Build a plane wave from spherical waves of angular momentum $l = 0, 1, \dots, N$. At distance $r$ from the origin, with wave number $k$, the sum becomes good only once $N$ exceeds $kr$. How far beyond? Many people budget a fixed percentage of $kr$. The figure shows the calculated error of the cut sum in the direction of the wave ($\gamma=0$), and reading it in three steps replaces that percentage with a better rule.

**Step 1: read across, at fixed error.** In panel (a), follow the dashed line. The yellow curve crosses it at a margin $N-kr$ of about 15.5, the light blue one at about 76. A fixed percentage would have turned 15.5 into 1550, because $kr$ is 100 times larger. The actual factor is $76/15.5 \approx 4.9$. If the margin follows a power of $kr$, the exponent is

$$\frac{\log_{10} 4.9}{\log_{10} 100} \approx 0.35,$$

close to one third.

Test this on the curve not yet used. From $kr=20$ to $200$, a cube root predicts a margin of $15.5\times 10^{1/3}\approx 33$. Compare that with the magenta crossing.

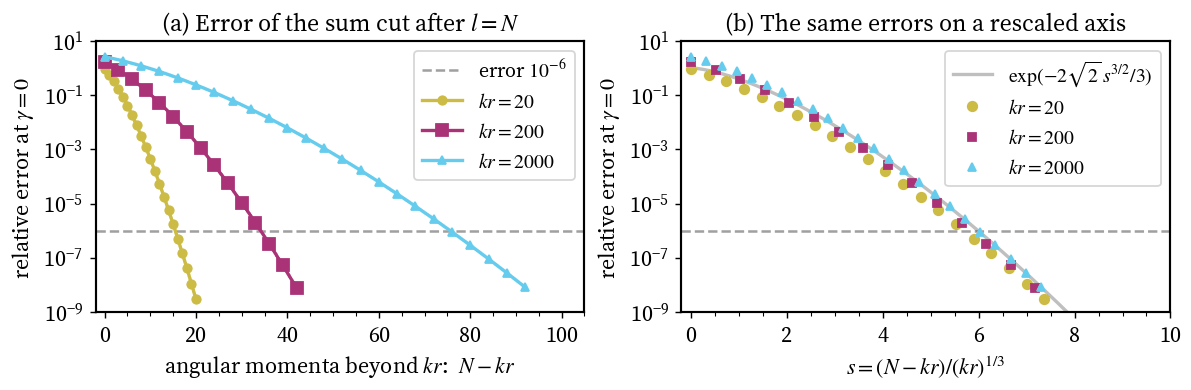

**Step 2: rescale, and look for a collapse.** Two or three crossings test one error level; panel (b) tests them all. Its horizontal axis measures the margin in widths of $(kr)^{1/3}$, and the three separate curves of panel (a) become one narrow band.

The band bends downward because waves with $l>kr$ reach $r$ only by tunnelling through the centrifugal barrier. Just inside the turning point, the squared decay rate grows linearly with distance. Integrating its square root gives an exponent proportional to $(N-kr)^{3/2}/(kr)^{1/2}$, which is exactly $s^{3/2}$. The grey curve contains this exponential alone, with no fitted factor.

**Step 3: inspect what did not collapse.** Go to $s=0$, where the sum stops at $l=kr$. The symbols are stacked in order of $kr$, and two of the three lie above an error of 1, which is the size of the wave itself. Rescaling the horizontal axis has aligned the decay, but a prefactor that depends on $kr$ remains. On a steep part of the band, such a vertical offset shifts the crossing only slightly.

**Now use it.** Read the value of $s$ at which the band meets the dashed line in panel (b). For $kr = 20\,000$, one width is $20\,000^{1/3}\approx 27.1$; multiply the two. Direct calculation gives a required margin of about 167, so your estimate should fall just a little short, as the remaining prefactor suggests.

As a share of $kr$, the margin is then about 0.8%, against nearly 80% at $kr=20$. For a fixed accuracy, budget in widths: a percentage tuned on a small sphere wastes thousands of angular momenta on a large one, and a percentage tuned on a large sphere fails on a small one.